# Three-moment pi model of a wire load

A resistive wire and its sinks load the driving gate through their input admittance. A circuit of two capacitors and one resistor reproduces the first three terms of the power series of that admittance, however the wire is branched.

## Premises and conventions

- The net is a tree of constant, positive resistances, rooted at the input node. Constant capacitances run from its nodes to ground, and at least one of them lies behind a resistance. A sink is one such capacitance.
- The net has no inductance, no resistive path to ground and no capacitance between two of its own nodes.
- A uniform wire of total resistance $R$ and total capacitance $C$ is the limit of a chain of ever shorter sections. In this limit, sums over nodes become integrals along the wire.
- "Upstream" means toward the input, and "downstream" means away from it.
- All capacitors are uncharged at $t=0$. Laplace transforms use the kernel $e^{-st}$. With $V(s)$ the input voltage and $I(s)$ the current into the net, the input admittance is $Y=I/V$.

The **moments** $y_n$ are the Taylor coefficients of the admittance, signs included and without factorials:

$$Y(s)=y_1s+y_2s^2+y_3s^3+y_4s^4+\dots$$

There is no constant term, because a steady voltage drives no current into the net. The dimension of $y_n$ is capacitance times time to the power $n-1$.

The **pi circuit** has a near capacitance $C_n$ from the input to ground, a resistance $R_\pi$ from the input to a far node, and a far capacitance $C_f$ from that node to ground. We write $\tau=R_\pi C_f$.

## Problem 1. Match a pi circuit to three moments

Expand the admittance of the pi circuit in powers of $s$. Find the elements that reproduce given moments $y_1$, $y_2$, $y_3$, with $y_2$ and $y_3$ nonzero.

**Solution.** The near capacitor is in parallel with the series combination of $R_\pi$ and $C_f$, so

$$Y_\pi(s)=sC_n+\frac{sC_f}{1+s\tau}.$$

For $|s|\tau<1$ the geometric series gives

$$Y_\pi=(C_n+C_f)s-R_\pi C_f^2s^2+R_\pi^2C_f^3s^3-R_\pi^3C_f^4s^4+\dots \tag{1}$$

The matching conditions are therefore

$$y_1=C_n+C_f,\qquad y_2=-\tau C_f,\qquad y_3=\tau^2C_f .$$

Dividing the third by the second gives $\tau=-y_3/y_2$. The second then gives $C_f=-y_2/\tau$, the first gives $C_n$, and the resistance is $\tau/C_f$:

$$\boxed{C_f=\frac{y_2^2}{y_3},\qquad C_n=y_1-\frac{y_2^2}{y_3},\qquad R_\pi=-\frac{y_3^2}{y_2^3}} \tag{2}$$

Each step had a single solution, so the matching circuit is unique. Its fourth moment is no longer free: by (1) it is $y_{4\pi}=-\tau^3C_f=y_3^2/y_2$.

## Problem 2. Find the moments of a tree

Number the nodes $i=0,1,\dots,N$, with the input as node 0, and let node $i$ carry the capacitance $C_i\ge0$. Let $R_{ij}$ be the resistance shared by the path from the input to $i$ and the path from the input to $j$. The **Elmore delay** of node $i$ is defined as

$$T_i=\sum_jR_{ij}C_j .$$

(a) Express $y_1$ to $y_4$ through these quantities. (b) Find the Elmore delay along a uniform wire inside the tree.

**Solution.** (a) Set the input voltage to 1. The capacitor at node $j$ draws the current $sC_jV_j$. This current flows along the path from the input to $j$ and lowers the voltage of node $i$ by $R_{ij}sC_jV_j$. Adding the drops gives

$$V_i=1-s\sum_jR_{ij}C_jV_j . \tag{3}$$

Substitute (3) into itself repeatedly:

$$V_i=1-sT_i+s^2\sum_jR_{ij}C_jT_j-s^3\sum_{j,k}R_{ij}C_jR_{jk}C_kT_k+\dots$$

The input current is the sum of the capacitor currents, so $Y=s\sum_iC_iV_i$. Because $R_{ij}=R_{ji}$, the sum over $i$ in the higher terms can be done with $\sum_iC_iR_{ij}=T_j$. The result is

$$y_1=\sum_iC_i,\qquad y_2=-\sum_iC_iT_i,\qquad y_3=\sum_iC_iT_i^2, \tag{4}$$

$$y_4=-\sum_{j,k}(C_jT_j)\,R_{jk}\,(C_kT_k). \tag{5}$$

Thus $y_1$ is the total capacitance, while $y_2$ and $y_3$ measure the mean and the mean square of the Elmore delay over that capacitance.

(b) A resistor contributes to $R_{ij}$ when it lies on the path to $i$ and has $j$ downstream of it. Regrouping the sum by resistors shows that $T_i$ adds up, along the path to $i$, each resistance times the whole capacitance downstream of it.

Take a wire with totals $R$ and $C$, with a capacitance $a_1$ in all beyond its downstream end. At the fraction $x$ of its length from the upstream end, the downstream capacitance is $a_1+C(1-x)$. Multiply by $R\,dx$ and integrate, starting from the delay $T_{\rm up}$ of the upstream end:

$$T(x)=T_{\rm up}+R\left[(a_1+C)x-\tfrac12Cx^2\right]. \tag{6}$$

## Problem 3. Show that no element is negative

(a) Prove that (2) gives $C_f>0$, $R_\pi>0$ and $C_n\ge0$ for every net that meets the premises. (b) Compare the fourth moment of the pi circuit with that of the net.

**Solution.** (a) Define the capacitance-weighted mean $\langle f\rangle=\sum_iC_if_i/y_1$. By (4), $y_2=-y_1\langle T\rangle$ and $y_3=y_1\langle T^2\rangle$. No $T_i$ is negative, and a capacitor behind a resistance has $T_i>0$. Hence $y_2<0$ and $y_3>0$, and (2) becomes

$$C_f=y_1\frac{\langle T\rangle^2}{\langle T^2\rangle},\qquad C_n=y_1\frac{\langle T^2\rangle-\langle T\rangle^2}{\langle T^2\rangle},\qquad R_\pi=\frac{\langle T^2\rangle^2}{y_1\langle T\rangle^3}. \tag{7}$$

The first and third expressions are positive. The numerator of $C_n$ is the variance of the Elmore delay, which cannot be negative. It vanishes when all capacitors have the same delay and is positive otherwise. The fraction $C_n/y_1$ equals this variance divided by the mean square of the delay.

The time constant $\tau=\langle T^2\rangle/\langle T\rangle$ is a mean of the $T_i$ with the weights $C_iT_i$, so it cannot exceed the largest $T_i$. Together with the sign of the variance, this gives

$$\langle T\rangle\le\tau\le\max_iT_i .$$

(b) For real numbers $\alpha_i$, regrouping by resistors turns $\sum_{i,j}\alpha_iR_{ij}\alpha_j$ into a sum of terms of one kind: a resistance times the square of the sum of the $\alpha_i$ downstream of it. This quadratic form is never negative, so the Cauchy–Schwarz inequality holds for it:

$$\Big(\sum_{i,j}\alpha_iR_{ij}\beta_j\Big)^2\le\Big(\sum_{i,j}\alpha_iR_{ij}\alpha_j\Big)\Big(\sum_{i,j}\beta_iR_{ij}\beta_j\Big).$$

Choose $\alpha_i=C_i$ and $\beta_i=C_iT_i$. By (4) and (5) the three sums are $y_3$, $-y_2$ and $-y_4$. Therefore $y_3^2\le y_2y_4$, or

$$|y_{4\pi}|\le|y_4| .$$

Both fourth moments are negative, and that of the pi circuit is at most as large in magnitude as that of the net.

## Problem 4. Carry the moments upstream

A uniform wire with totals $R$ and $C$ ends in a load $Y_L=a_1s+a_2s^2+a_3s^3+\dots$. Find the three moments at its upstream end and the admittance in closed form. Turn the result into a procedure for a whole tree.

**Solution.** Let $\xi$ be the fraction of the length measured from the load, so that $\xi=1$ at the upstream end, and let $I(\xi)$ flow toward the load. Ohm's law and charge conservation give

$$\frac{dV}{d\xi}=RI,\qquad\frac{dI}{d\xi}=sCV .$$

The local admittance $Y(\xi)=I/V$ then obeys

$$\frac{dY}{d\xi}=sC-RY^2,\qquad Y(0)=Y_L . \tag{8}$$

Insert the power series and compare the coefficients of $s$, $s^2$ and $s^3$:

$$\frac{dy_1}{d\xi}=C,\qquad\frac{dy_2}{d\xi}=-Ry_1^2,\qquad\frac{dy_3}{d\xi}=-2Ry_1y_2 .$$

Each right-hand side contains lower moments alone, so the equations can be integrated in turn. The first two give

$$y_1(\xi)=a_1+C\xi,\qquad y_2(\xi)=a_2-R\left(a_1^2\xi+a_1C\xi^2+\tfrac13C^2\xi^3\right).$$

The product needed for the third is

$$y_1y_2=a_2(a_1+C\xi)-R\left(a_1^3\xi+2a_1^2C\xi^2+\tfrac43a_1C^2\xi^3+\tfrac13C^3\xi^4\right).$$

Integrating it from 0 to 1 completes the set of moments at the upstream end:

$$\begin{aligned}y_1&=a_1+C,\\ y_2&=a_2-R\left(a_1^2+a_1C+\tfrac13C^2\right),\\ y_3&=a_3-Ra_2(2a_1+C)+R^2\left(a_1^3+\tfrac43a_1^2C+\tfrac23a_1C^2+\tfrac2{15}C^3\right).\end{aligned} \tag{9}$$

Setting $C=0$ gives the rule for a lumped series resistor, and setting $R=0$ gives the rule for a lumped capacitor to ground.

For the closed form, put $q^2=sRC$. The voltage obeys $d^2V/d\xi^2=q^2V$ with $dV/d\xi=RY_LV$ at the load, so it is proportional to $\cosh q\xi+(RY_L/q)\sinh q\xi$. Forming $Y=(dV/d\xi)/(RV)$ at $\xi=1$ gives

$$Y=\frac{Y_L+sCg}{1+RY_Lg},\qquad g=\frac{\tanh q}{q}. \tag{10}$$

The function $g$ is even in $q$, so the choice of square root does not matter.

Branches that leave the same junction share its voltage, and their currents add. Their admittances therefore add, moment by moment. The procedure for a tree is:

1. Start at each sink with $(a_1,a_2,a_3)=(C_{\rm sink},0,0)$.
2. Cross each wire upstream with (9).
3. At each junction, add the moments of the branches that leave it.
4. At the input, convert the three moments to a pi circuit with (2).

## Problem 5. Reduce a uniform open line

Find the pi circuit of a uniform wire with nothing attached to its far end. Compare its fourth moment and its time constant with those of the wire.

**Solution.** With $a_1=a_2=a_3=0$, the rule (9) gives

$$y_1=C,\qquad y_2=-\tfrac13RC^2,\qquad y_3=\tfrac2{15}R^2C^3 .$$

The Elmore delays lead to the same values. By (6), $T(x)=RC(x-x^2/2)$, whose mean over the wire is $RC/3$ and whose mean square is $2R^2C^2/15$.

In (2) the far capacitance is $\frac19\cdot\frac{15}{2}\,C$ and the resistance is $\left(\frac2{15}\right)^2\cdot3^3\,R$. Hence

$$\boxed{C_f=\frac{5C}{6},\qquad C_n=\frac C6,\qquad R_\pi=\frac{12R}{25}} \tag{11}$$

For the fourth moment, set $Y_L=0$ in (10) and expand the hyperbolic tangent:

$$Y=sC\,\frac{\tanh q}{q}=sC\left(1-\tfrac13q^2+\tfrac2{15}q^4-\tfrac{17}{315}q^6+\dots\right).$$

The wire has $y_4=-\frac{17}{315}R^3C^4$, and the pi circuit has $y_{4\pi}=y_3^2/y_2=-\frac4{75}R^3C^4$. Their ratio is $y_{4\pi}/y_4=84/85$, in agreement with Problem 3.

The admittance of the pi circuit has one pole, at $s=-1/\tau$ with $\tau=2RC/5$. The admittance of the wire has its poles where $\cosh q=0$. The one nearest the origin has $q^2=-\pi^2/4$, and its time constant is $4RC/\pi^2$, or 0.405 times $RC$.

## Problem 6. Find what the match preserves in time

Model the driver as a voltage step of unit height behind a constant resistance $R_d>0$. Let every node of the net carry capacitance, and call the voltage at the input node $v(t)$. (a) Show which properties of $v(t)$ the pi circuit preserves. (b) Find $v(t)$ for the pi circuit.

**Solution.** (a) The driver resistance and the net form a voltage divider with the transfer function

$$H(s)=\frac1{1+R_dY(s)} .$$

The nodal equations of the same circuit are $(\mathbf G+s\mathbf C)\mathbf V=\mathbf e_0V_{\rm src}/R_d$. Here $\mathbf e_0$ is the unit vector of the input node, $\mathbf C$ is the diagonal capacitance matrix, and $\mathbf G$ is the conductance matrix including $1/R_d$ at the input node.

Both matrices are symmetric and positive definite. By the spectral theorem, $\mathbf C\boldsymbol\phi_k=\theta_k\mathbf G\boldsymbol\phi_k$ has positive eigenvalues $\theta_k$ and a complete set of real eigenvectors with $\boldsymbol\phi_k^{\mathsf T}\mathbf G\boldsymbol\phi_l=\delta_{kl}$. Expanding $\mathbf V$ in these modes gives

$$H(s)=\sum_k\frac{w_k}{1+s\theta_k},\qquad v(t)=1-\sum_kw_ke^{-t/\theta_k}, \tag{12}$$

with the weights $w_k=(\mathbf e_0^{\mathsf T}\boldsymbol\phi_k)^2/R_d\ge0$. The weights add up to $H(0)=1$. Thus $v(t)$ rises monotonically from 0 to 1 and passes $1/2$ once, at the **half-swing time** $t_{1/2}$.

For $n\ge1$ define

$$m_n=\sum_kw_k\theta_k^n=\frac1{(n-1)!}\int_0^\infty t^{n-1}\,[1-v(t)]\,dt .$$

By (12), $H=1-m_1s+m_2s^2-m_3s^3+\dots$. Compare this with the expansion $H=1-R_dY+R_d^2Y^2-R_d^3Y^3+\dots$ of the divider:

$$\begin{aligned}m_1&=R_dy_1,\\ m_2&=R_d^2y_1^2-R_dy_2,\\ m_3&=R_d^3y_1^3-2R_d^2y_1y_2+R_dy_3.\end{aligned} \tag{13}$$

The net and its pi circuit share $y_1$, $y_2$ and $y_3$. For every $R_d$ they therefore share the area between $v(t)$ and its final value, and also that area weighted with $t$ and with $t^2$. The moment $y_4$ first enters $m_4$, through the term $-R_dy_4$, so $m_4-m_{4\pi}=R_d(|y_4|-|y_{4\pi}|)\ge0$.

A single capacitor $y_1$ in place of the net gives $v=1-e^{-t/(R_dy_1)}$ and $t_{1/2}=R_dy_1\ln2$. It preserves $m_1$, but its $m_2$ is too small by $R_d|y_2|$.

(b) Inserting $Y_\pi$ into the divider and using $C_n+C_f=y_1$ gives

$$H_\pi=\frac{1+s\tau}{1+(\tau+R_dy_1)s+R_dC_n\tau s^2}.$$

The denominator factors as $(1+s\theta_+)(1+s\theta_-)$ with

$$\theta_\pm=\tfrac12\left[\tau+R_dy_1\pm\sqrt{(\tau+R_dy_1)^2-4R_dC_n\tau}\,\right].$$

Partial fractions bring $H_\pi$ to the form (12):

$$v_\pi(t)=1-w_+e^{-t/\theta_+}-w_-e^{-t/\theta_-},\qquad w_+=\frac{\theta_+-\tau}{\theta_+-\theta_-},\quad w_-=1-w_+ . \tag{14}$$

## Problem 7. Reduce a branched copper net with three sinks

A model of a copper net has a trunk from the input O to a junction A. From A, one wire runs to sink S1 and another to a second junction B. From B, wires run to sinks S2 and S3. Junctions and contacts add no resistance.

All wires are 30 nm wide and 50 nm high. The model has an assumed effective resistivity of 30 Ω nm over this cross-section and an assumed capacitance to ground of 0.2 fF/µm. The assumed sink capacitances are 2 fF at S1, 1 fF at S2 and 3 fF at S3. All results below belong to this model.

The resistivity divided by the cross-section is 20 Ω/µm, and the given lengths fix the totals of each wire:

| Wire | Length (µm) | $R$ (kΩ) | $C$ (fF) |
|---|---|---|---|
| O–A | 20 | 0.40 | 4.0 |
| A–S1 | 30 | 0.60 | 6.0 |
| A–B | 50 | 1.00 | 10.0 |
| B–S2 | 20 | 0.40 | 4.0 |
| B–S3 | 60 | 1.20 | 12.0 |

(a) Find the pi circuit seen from O. (b) Check it with the Elmore delays. (c) Find how it changes when the resistivity is multiplied by a factor $\kappa$.

**Solution.** (a) Work in kΩ, fF and ps, since a kilohm times a femtofarad is a picosecond. Follow the procedure of Problem 4, starting with the wires farthest from the input. Each wire row below holds the moments at the upstream end of that wire, from (9). Each junction row is the sum of the two branches that leave the junction.

| Looking into | $y_1$ (fF) | $-y_2$ (fF ps) | $y_3$ (fF ps²) |
|---|---|---|---|
| wire B–S2 | 5.0 | 4.1 | 4.1 |
| wire B–S3 | 15.0 | 111.6 | 992.7 |
| junction B | 20.0 | 115.7 | 996.8 |
| wire A–B | 30.0 | 749.1 | 21583.5 |
| wire A–S1 | 8.0 | 16.8 | 42.0 |
| junction A | 38.0 | 765.9 | 21625.5 |
| wire O–A | 42.0 | 1406.4 | 56211.2 |

Putting the last row into (2) gives the pi circuit of the net:

- near capacitance $C_n$ = **6.81 fF**,
- resistance $R_\pi$ = **1.14 kΩ**,
- far capacitance $C_f$ = **35.2 fF**.

Its time constant $\tau$ is 40.0 ps.

(b) By (6) at $x=1$, each wire adds $R(a_1+C/2)$ to the Elmore delay. Starting from zero at O, the delays are 16 ps at A and 41 ps at B. At the sinks they are 19 ps (S1), 42.2 ps (S2) and 51.8 ps (S3).

For the averages, integrate $T(x)$ and $T(x)^2$ over each wire with the weight $C\,dx$, add the three sink terms and divide by $y_1$. This gives a mean $\langle T\rangle$ of 33.49 ps and a mean square $\langle T^2\rangle$ of 1338 ps². By (7), the far capacitance is 35.2 fF and the resistance is 1.14 kΩ, as in (a).

The Elmore delay of the far node of the pi circuit is $\tau$, which lies between the delays of S1 and S2. The far node thus represents a weighted mean over the net and coincides with none of the three sinks.

(c) Every resistance, and hence every $T_i$, is multiplied by $\kappa$. By (4), $y_1$ stays fixed, $y_2$ is multiplied by $\kappa$ and $y_3$ by $\kappa^2$. In (2) the factor cancels from both capacitances, while $R_\pi$ becomes $\kappa R_\pi$. A change of resistivity at fixed geometry and capacitance rescales the resistor of the pi circuit and leaves its capacitors unchanged.

## Problem 8. Drive the three-sink net

Drive the net of Problem 7 with a unit step through an assumed driver resistance of 2000 Ω. Compare the voltage at O and its half-swing time for three loads: the distributed net, its pi circuit, and a single capacitor equal to the total capacitance.

**Solution.** For the single capacitor, the time constant $R_dy_1$ is 84 ps. For the pi circuit, (14) has the time constants 119.4 ps and 4.56 ps, with the weights 0.692 and 0.308.

For the distributed net, build $Y(s)$ from the sinks upstream with (10), adding admittances at A and B. On the negative real axis, $s=-1/\theta$, the function $g$ of each wire is real:

$$g=\frac{\tan p}{p},\qquad p=\sqrt{RC/\theta}.$$

The time constants in (12) belong to the poles of $H$, so they solve $1+R_dY(-1/\theta_k)=0$. Near such a pole $s_k=-1/\theta_k$, the divider behaves as $1/[R_dY'(s_k)(s-s_k)]$, where $Y'=dY/ds$. The corresponding term of (12) is $w_k/[\theta_k(s-s_k)]$, and therefore

$$w_k=\frac{\theta_k}{R_dY'(s_k)} .$$

Numerical root finding gives these four modes:

| $k$ | $\theta_k$ (ps) | $w_k$ |
|---|---|---|
| 1 | 119.5 | 0.6900 |
| 2 | 10.7 | 0.1313 |
| 3 | 3.73 | 0.0045 |
| 4 | 1.51 | 0.0413 |

The remaining modes can be bounded without finding them. At fixed $t$, the function $\theta^{-2}e^{-t/\theta}$ is largest at $\theta=t/2$, so $e^{-t/\theta}\le[2\theta/(et)]^2$. Since no weight is negative,

$$0\le\sum_{k>4}w_ke^{-t/\theta_k}\le\left(\frac2{et}\right)^2\Big(m_2-\sum_{k=1}^4w_k\theta_k^2\Big).$$

By (13), $m_2$ is 9869 ps², and the last bracket is 0.044 ps². From 5 ps onward, the four-mode sum therefore exceeds the voltage of the distributed net by at most 9.5 × 10⁻⁴ of the step height.

The three voltages at O, as fractions of the step, are:

| $t$ (ps) | Distributed net (four modes) | Pi circuit | Single capacitor |
|---|---|---|---|
| 5 | 0.253 | 0.234 | 0.058 |
| 10 | 0.314 | 0.329 | 0.112 |
| 20 | 0.396 | 0.411 | 0.212 |
| 50 | 0.545 | 0.545 | 0.449 |
| 200 | 0.871 | 0.870 | 0.908 |

The pi circuit lies below the net at 5 ps and above it at 20 ps. A change of sign is required, because the two responses share $m_1$ and their difference therefore integrates to zero over time.

Evaluating the step responses (12) and (14) at all times, with $R_d$ fixed at 2000 Ω, gives the curves of the voltage at O, drawn beside that of the single capacitor on a logarithmic time axis. The pi circuit starts below the distributed net but follows it closely from about 5 ps onward, and the two pass half swing almost together. The single capacitor rises too slowly at first, reaches half swing late, and then approaches the final value too quickly.

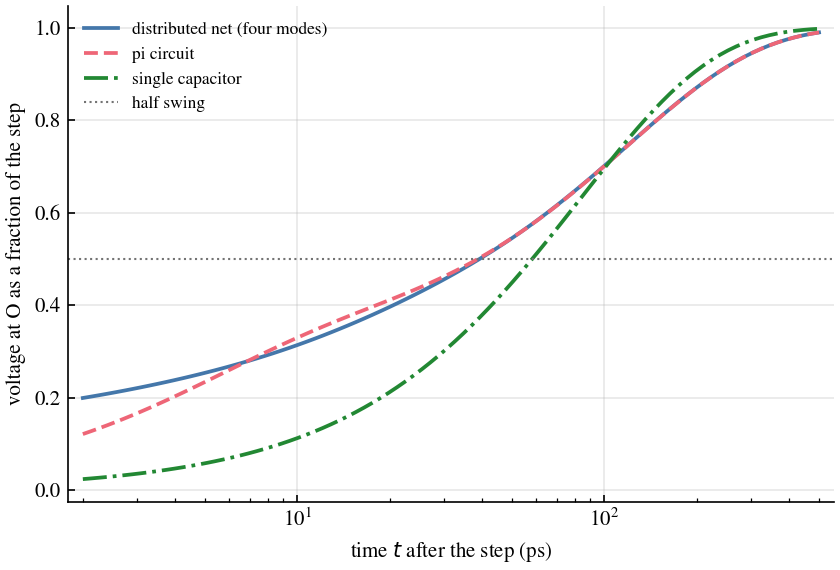

Solving $v=1/2$ gives a half-swing time at O of **39.3 ps** for the distributed net, **38.8 ps** for the pi circuit and **58.2 ps** for the single capacitor. For this net and driver, the single capacitor overestimates the half-swing time by 48 %, and the three-moment pi circuit underestimates it by 1.3 %.